# Cai–Thorpe Z plot and the topological rigidity parameter

## 1. Model and result

Alloy $A_{1-x}B_xC$ on the zinc blende lattice. A and B share one sublattice (the mixed sites); C fills the other. For ZnSe$_{1-x}$Te$_x$: A = Se, B = Te, C = Zn.

**Energy.** Kirkwood form, with the same $\alpha$ and $\beta$ for every bond and angle:

$$V=\frac{\alpha}{2}\sum_{\text{bonds}}(d_b-d^0_b)^2+\frac{\beta L^2}{8}\sum_{\text{angles}}\left(\cos\theta+\tfrac13\right)^2 .$$

- Each bond and each angle is counted once.
- $d^0_b$ is $d^0_{AC}$ or $d^0_{BC}$, and $\Delta=d^0_{BC}-d^0_{AC}$.
- $L$ is the bond length of a perfect reference crystal about which lengths and cosines are expanded to first order in displacements.
- The sample is a periodic cell with $N$ mixed sites and $4N$ bonds. Its size and shape relax freely.
- Each mixed site is B with probability $x$, independently of the others.

**Linearised geometry.** Let $\mathbf n_\mu$, $\mu=1,\dots,4$, be the unit vectors from a mixed site to its C neighbours: $(1,1,1)$, $(1,-1,-1)$, $(-1,1,-1)$, $(-1,-1,1)$, each over $\sqrt3$. They satisfy

$$\sum_\mu\mathbf n_\mu=0,\qquad \sum_\mu\mathbf n_\mu\mathbf n_\mu^T=\tfrac43\mathbf 1 .$$

If $\mathbf w_\mu$ is the displacement of neighbour $\mu$ minus that of the central atom, then

$$e_\mu=\mathbf n_\mu\cdot\mathbf w_\mu,\qquad
L\,\delta\cos\theta_{\mu\nu}=\left(\mathbf n_\nu+\tfrac13\mathbf n_\mu\right)\cdot\mathbf w_\mu+\left(\mathbf n_\mu+\tfrac13\mathbf n_\nu\right)\cdot\mathbf w_\nu .$$

For angles centred on C, replace $\mathbf n_\mu$ by $-\mathbf n_\mu$.

**Dilation property.** A uniform dilation $\mathbf w_\mu=\eta L\mathbf n_\mu$ lengthens every bond by $\eta L$. It changes no angle, because $\mathbf n_\mu\cdot\mathbf n_\nu=-\frac13$. Both derivations use this.

**Result.** With a host quantity $a^{**}$ between 0 and 1,

$$\boxed{\langle d_{AC}\rangle=d^0_{AC}+x(1-a^{**})\Delta,\qquad
\langle d_{BC}\rangle=d^0_{BC}-(1-x)(1-a^{**})\Delta}$$

and the mean over all bonds obeys Vegard's law, $\langle d\rangle=d^0_{AC}+x\Delta$.

## 2. Route 1: force balance and the host Green function

**Step 1: solve for the elongations.** Collect atomic displacements and homogeneous strain in a vector $u$. Write the elongations as $e=Su$, the natural elongations as $f_b=d^0_b-L$, and the angular energy as $\frac12u^TBu$. Then

$$V=\frac{\alpha}{2}|Su-f|^2+\frac12u^TBu .$$

Zero force gives

$$Ku=\alpha S^Tf,\qquad K=\alpha S^TS+B .$$

$S$ and $B$ contain no occupation, so $K$ is the host matrix for every configuration. Let $G$ be the inverse of $K$ on the complement of its zero modes. A zero mode of $K$ changes no bond length, so $S^Tf$ is orthogonal to it and the equation is solvable. Hence

$$e=Pf,\qquad P=\alpha SGS^T .$$

Inserting the solution in $V$ gives

$$V_{\min}=\frac{\alpha}{2}f^T(1-P)f .$$

$P$ is symmetric. Its eigenvalues are at least 0 by its form and at most 1 because $V_{\min}\ge0$.

**Step 2: row sums.** Let all $f_b$ be equal. A dilation then makes $e=f$ with no angular energy, so $V=0$, which is the minimum. Therefore $P$ maps the uniform vector to itself.

**Step 3: average over the four bonds of a site.** All four bonds at mixed site $j$ have the same natural length $d^0_j$. Define

$$Q_{ij}=\frac14\sum_{\mu\nu}P_{i\mu,j\nu},\qquad \sum_jQ_{ij}=1 .$$

The mean length of the bonds at site $i$ is $d_i=L+\sum_jQ_{ij}(d^0_j-L)$. The row sum removes $L$:

$$d_i=\sum_jQ_{ij}\,d^0_j .$$

This holds for each configuration separately.

**Step 4: average over configurations.** Let site $i$ hold A. Then $d^0_i=d^0_{AC}$, while each other site has conditional mean $d^0_{AC}+x\Delta$. All mixed sites are equivalent, so $Q_{ii}$ is the same for each. Set

$$a^{**}=Q_{ii}.$$

The other entries of the row sum to $1-a^{**}$, so

$$\langle d_{AC}\rangle=a^{**}d^0_{AC}+(1-a^{**})(d^0_{AC}+x\Delta)=d^0_{AC}+x(1-a^{**})\Delta .$$

With B on site $i$,

$$\langle d_{BC}\rangle=a^{**}d^0_{BC}+(1-a^{**})(d^0_{AC}+x\Delta)=d^0_{BC}-(1-x)(1-a^{**})\Delta .$$

Since $Q_{ii}$ is the expectation value of $P$ in the normalised vector $(\frac12,\frac12,\frac12,\frac12)$ on the bonds of one site, $0\le a^{**}\le1$.

**Step 5: Vegard's law.** $Q$ is symmetric, so its columns also sum to 1 and $\sum_id_i=\sum_jd^0_j$. The mean bond length equals the mean natural length in each sample, at that sample's own composition.

For the lattice constant, sum $e_b$ over all bonds. Periodic displacements cancel, because the bond vectors at each atom sum to zero. A strain $\varepsilon$ contributes $\frac13L\,\mathrm{tr}\,\varepsilon$ per bond. Thus the mean bond length is $L(1+\frac13\mathrm{tr}\,\varepsilon)$, and to first order the lattice constant defined by the cube root of the volume is $4/\sqrt3$ times it. It is also linear in composition.

## 3. Route 2: relaxed energy and its derivatives

This route needs no Green function. Here $a^{**}$ is defined by one measurement on the host: put a single B atom into the AC crystal, relax, and write the mean length of its four bonds as

$$d_{\text{imp}}=d^0_{AC}+a^{**}\Delta .$$

The shift is proportional to $\Delta$ because the minimiser of a quadratic energy is linear in its sources.

**Step 1: form of the relaxed energy.** Let $W$ be the minimum of $V$ over displacements and strain for a given occupation, $s_i=1$ for B and $s_i=0$ for A. Adding one constant to all natural lengths can be followed by a dilation at no cost, so $W$ depends on the differences $s_i\Delta$ alone. Minimising a quadratic form over some variables leaves a quadratic form in the rest:

$$W=\Delta^2\sum_{ij}A_{ij}s_is_j .$$

**Step 2: composition average.** Use $s_i^2=s_i$ and independent occupations. With $A_{ii}=A_0$,

$$\langle W\rangle=\Delta^2\Big[NA_0x+x^2\sum_{i\ne j}A_{ij}\Big].$$

At $x=1$ the crystal is pure BC and $W=0$. Hence $\sum_{i\neq j}A_{ij}=-NA_0$ and

$$\langle W\rangle=NA_0\Delta^2x(1-x).$$

**Step 3: fix $A_0$ with one impurity.** At the minimum, $V$ is stationary in the displacements. The total derivative of $W$ with respect to a natural length is therefore the explicit derivative of $V$. For the single impurity,

$$\frac{dW_1}{dd^0_{BC}}=-4\alpha(d_{\text{imp}}-d^0_{BC})=4\alpha(1-a^{**})\Delta .$$

Integration from $\Delta=0$, where $W_1=0$, gives

$$W_1=2\alpha(1-a^{**})\Delta^2=A_0\Delta^2 .$$

**Step 4: bond lengths.** Thus

$$\langle W\rangle=2N\alpha(1-a^{**})x(1-x)\Delta^2 .$$

The expected number of A–C bonds is $4N(1-x)$. The same stationarity argument gives

$$\frac{\partial\langle W\rangle}{\partial d^0_{AC}}=-4N(1-x)\alpha\left(\langle d_{AC}\rangle-d^0_{AC}\right).$$

The left side is $-4N\alpha(1-a^{**})x(1-x)\Delta$. Dividing,

$$\langle d_{AC}\rangle-d^0_{AC}=x(1-a^{**})\Delta .$$

The derivative with respect to $d^0_{BC}$, with $4Nx$ B–C bonds, gives $\langle d_{BC}\rangle-d^0_{BC}=-(1-x)(1-a^{**})\Delta$.

**Step 5: Vegard's law.** A common shift of both natural lengths leaves $W$ unchanged, so the two derivatives sum to zero. This states that the sum of $d_b-d^0_b$ over all bonds vanishes.

**Same parameter.** Insert one impurity in the route 1 formula $d_i=\sum_jQ_{ij}d^0_j$. Its bonds have mean length $d^0_{AC}+Q_{ii}\Delta$. The two definitions of $a^{**}$ coincide.

## 4. What each route assumes

| Premise | Route 1 | Route 2 |
|---|---|---|
| Lengths and cosines linear in displacements | $e=Su$, linear force balance | $W$ quadratic in natural lengths |
| Equal force constants | one $K$ for all configurations | $A_{ij}$ independent of occupation |
| Dilation costs no angular energy | row sums of $Q$ equal 1 | $W$ depends on $\Delta$ alone |
| Free cell size and shape | strain is part of $u$ | strain is part of the minimisation |
| Independent occupations | conditional mean of $d^0_j$ | mean of $s_is_j$ |
| Equivalent mixed sites | one $Q_{ii}$ | one $A_{ii}$ |
| Source of $a^{**}$ | Green function of the host | relaxation around one impurity |

Route 1 gives the mean length at each site of each configuration before any averaging. Route 2 gives ensemble means and, with them, the strain energy. Neither route expands in $x$, and neither needs $N$ to be large; $a^{**}$ is that of the chosen cell.

## 5. Evaluating the rigidity parameter

**Plane waves.** $Q$ commutes with lattice translations. Its diagonal element is therefore the mean of its eigenvalues:

$$a^{**}=\frac1N\sum_{\mathbf k}q(\mathbf k),\qquad q(0)=1 .$$

The value at $\mathbf k=0$ is the row sum of $Q$. For $\mathbf k\ne0$ let the sublattice amplitudes be $\mathbf U_A$ (mixed sites) and $\mathbf U_C$, with $p_\mu=e^{iL\mathbf k\cdot\mathbf n_\mu}$. Around a mixed site $\mathbf w_\mu=p_\mu\mathbf U_C-\mathbf U_A$; around a C atom $\mathbf w_\mu=p_\mu^*\mathbf U_A-\mathbf U_C$. Let $S(\mathbf k)$ hold the four elongations and $T(\mathbf k)$ the twelve values of $L\,\delta\cos\theta$ per primitive cell. Then

$$K(\mathbf k)=\alpha S^\dagger S+\frac{\beta}{4}T^\dagger T .$$

Equal natural elongations on the four bonds exert no force on the mixed site, since $\sum_\mu\mathbf n_\mu=0$. The force acts on C, and with $\mathbf g=\sum_\mu p_\mu\mathbf n_\mu$

$$q(\mathbf k)=\frac{\alpha}{4}\,\mathbf g^{T}\,G_{CC}(\mathbf k)\,\mathbf g^{*},\qquad G=K^{-1}.$$

**Floppy limit.** A vector $t$ orthogonal to the range of $S(\mathbf k)$ satisfies $\sum_\mu t_\mu^*\mathbf n_\mu=0$ and $\sum_\mu t_\mu^*p_\mu\mathbf n_\mu=0$. The four $\mathbf n_\mu$ have one linear relation, with equal coefficients. So all $t_\mu$ are equal and all $t_\mu^*p_\mu$ are equal. For $t\neq0$ all $p_\mu$ coincide, which means $\mathbf k=0$.

For $\mathbf k\ne0$ some $U$ therefore produces four unit elongations. Used as a trial displacement for unit natural elongations, it bounds the minimum $2\alpha(1-q)$ by $\frac{\beta}{8}|TU|^2$:

$$0\le1-q\le\frac{\beta}{16\alpha}|TU|^2 .$$

Hence $a^{**}\to1$ as $\beta\to0$. The network is then floppy, and each species keeps its natural mean bond length.

**Phases in a finite cell.** The vectors $L(\mathbf n_\mu-\mathbf n_1)$, $\mu=2,3,4$, are primitive lattice vectors. In a cell spanned by $M$ times these vectors, $N=M^3$, and the three ratios $p_\mu/p_1$ run independently over the $M$-th roots of unity. A common phase of the $p_\mu$ is absorbed in $\mathbf U_C$. Tetrahedral symmetry permutes the four phases, and time reversal conjugates them; neither changes $q$.

**Closed form for $N=8$.** The ratios are $\pm1$. With $b=\beta/\alpha$ there are two classes besides $\mathbf k=0$.

- *Two phases opposite to the other two* (3 wave vectors, X points). Take $\mathbf k$ along $z$. The twofold axis separates $z$ from $x,y$. The A–C coupling along $z$ cancels: stretching terms sum to zero over the bonds, angular terms over the bond pairs. For $\mathbf U_C$ along $z$ the stretching stiffness is $\frac43\alpha$. The squares of $L\,\delta\cos\theta$ sum to $\frac{64}{9}$ around A and $\frac{128}{27}$ around C, so the angular stiffness is $\frac{80}{27}\beta$. With $|\mathbf g|^2/4=\frac43$,
$$q_X=\frac{1}{1+\frac{20}{9}b}.$$

- *One phase opposite to the other three* (4 wave vectors, L points). The threefold axis separates motion along $\mathbf n_1$. For amplitudes $(U_A,U_C)$ along it, after absorbing the common phase,
$$\frac{K}{\alpha}=\begin{pmatrix}\frac43+r&-\frac23+r\\-\frac23+r&\frac43+r\end{pmatrix},\quad r=\frac{64}{27}b,\qquad q_L=\frac{1+\frac{16}{9}b}{1+\frac{64}{9}b}.$$
Here $|\mathbf g|^2/4=1$.

The mean over the eight wave vectors is

$$a^{**}_{N=8}=\frac18\left[1+\frac{27}{9+20b}+\frac{4(9+16b)}{9+64b}\right].$$

**$N=64$.** The ratios are $\pm1,\pm i$. The 64 wave vectors fall into eight classes; $q(0)=1$, and each other $q$ follows from one $6\times6$ inverse.

## 6. Numbers for a ZnSe$_{1-x}$Te$_x$ model

**Force constants from elasticity.** Let $a$ be the cubic lattice constant, $L=\sqrt3a/4$; a primitive cell has volume $a^3/4$.

- Dilation $\eta$: energy $2\alpha L^2\eta^2$ per primitive cell, equated to $\frac92\cdot\frac{C_{11}+2C_{12}}{3}\eta^2$ per volume. Hence $\alpha=a(C_{11}+2C_{12})$.
- Strain $\mathrm{diag}(\eta,-\eta,0)$: no bond changes length, and symmetry forbids a sublattice shift. Around each atom four cosines change by $\pm\frac43\eta$ and two do not change. The energy is $\frac{16}{9}\beta L^2\eta^2$ per primitive cell, equated to $(C_{11}-C_{12})\eta^2$ per volume. Hence $\beta=\frac34a(C_{11}-C_{12})$.

Compiled values for ZnSe are $a$ = 5.6676 Å (Albrecht 1997), $C_{11}$ = 85.9 GPa and $C_{12}$ = 50.6 GPa (Oses 2018). They give $\alpha$ = 106 N/m, $\beta$ = 15.0 N/m and $b$ = 0.142. The model assigns these constants to all bonds and angles.

| Phases $p_\mu$, up to a common factor | Wave vectors | $q$ at this $b$ |
|---|---|---|
| $1,1,1,1$ | 1 | 1 |
| $1,i,i,i$ | 8 | 0.624 |
| $1,-1,-1,-1$ | 4 | 0.624 |
| $1,1,i,i$ | 6 | 0.743 |
| $1,1,-1,-1$ | 3 | 0.761 |
| $1,1,-1,i$ | 24 | 0.799 |
| $1,1,i,-i$ | 12 | 0.793 |
| $1,i,-1,-i$ | 6 | 0.853 |

The weighted mean is $a^{**}$ = 0.766 for $N=64$. The dependence on $b$ in the two cells is:

| $b$ | $a^{**}$, $N=8$ | $a^{**}$, $N=64$ |
|---|---|---|
| 0 (limit) | 1 | 1 |
| 0.05 | 0.864 | 0.894 |
| 0.142 | 0.722 | 0.766 |
| 0.5 | 0.510 | 0.531 |

**Z plot.** The natural Zn–Se length is $\sqrt3a/4$ = 2.454 Å. The natural Zn–Te length is an assumed parameter, 2.65 Å, so $\Delta$ = 0.196 Å. With $a^{**}$ of the 64-site cell:

| $x$ | Zn–Se (Å) | Mean (Å) | Zn–Te (Å) |
|---|---|---|---|
| 0 | 2.454 | 2.454 | 2.604 |
| 1/4 | 2.466 | 2.503 | 2.616 |
| 1/2 | 2.477 | 2.552 | 2.627 |
| 3/4 | 2.488 | 2.601 | 2.639 |
| 1 | 2.500 | 2.650 | 2.650 |

At $x=0$ the Zn–Te entry, and at $x=1$ the Zn–Se entry, is the isolated-impurity value.

The Zn–Se and Zn–Te mean lengths each rise by only 0.046 Å from $x=0$ to $x=1$, whereas the mean over all bonds rises by the full $\Delta$ = 0.196 Å. The plot shows these three lengths against $x$, with $a^{**}$ = 0.766 and the natural lengths 2.454 Å and 2.65 Å held fixed.

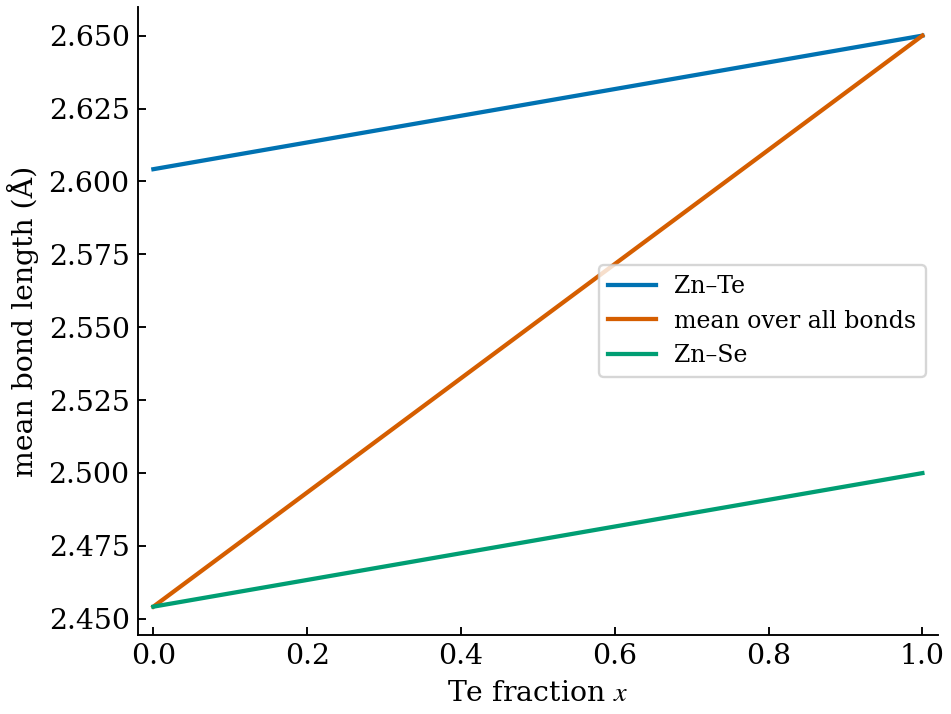

Reading the plot of length against $x$:

- The Zn–Te line is the top stroke of the Z and the Zn–Se line the bottom stroke. Both have slope $(1-a^{**})\Delta$.
- The mean is the diagonal, with slope $\Delta$. It meets the bottom stroke at $x=0$ and the top stroke at $x=1$.
- The vertical gap between the strokes is the same at every $x$:
$$a^{**}=\frac{\langle d_{BC}\rangle-\langle d_{AC}\rangle}{d^0_{BC}-d^0_{AC}} .$$
- At $a^{**}=1$ the strokes are horizontal. At $a^{**}=0$ both collapse onto the diagonal.

**Strain energy.** Route 2 gives $2\alpha(1-a^{**})x(1-x)\Delta^2$ per mixed site. At $x=1/2$ the model value is 29.7 meV.

**Order changes the gap.** Let Se and Te alternate in successive (001) planes of the mixed sublattice. The natural lengths are then the mean plus a single X-point wave of amplitude $\Delta/2$. Route 1 gives the gap $q_X\Delta$ = 0.149 Å, whereas the random alloy has $a^{**}\Delta$ = 0.150 Å. The gap $a^{**}\Delta$ was derived for independent occupations; in this ordered arrangement the gap is smaller.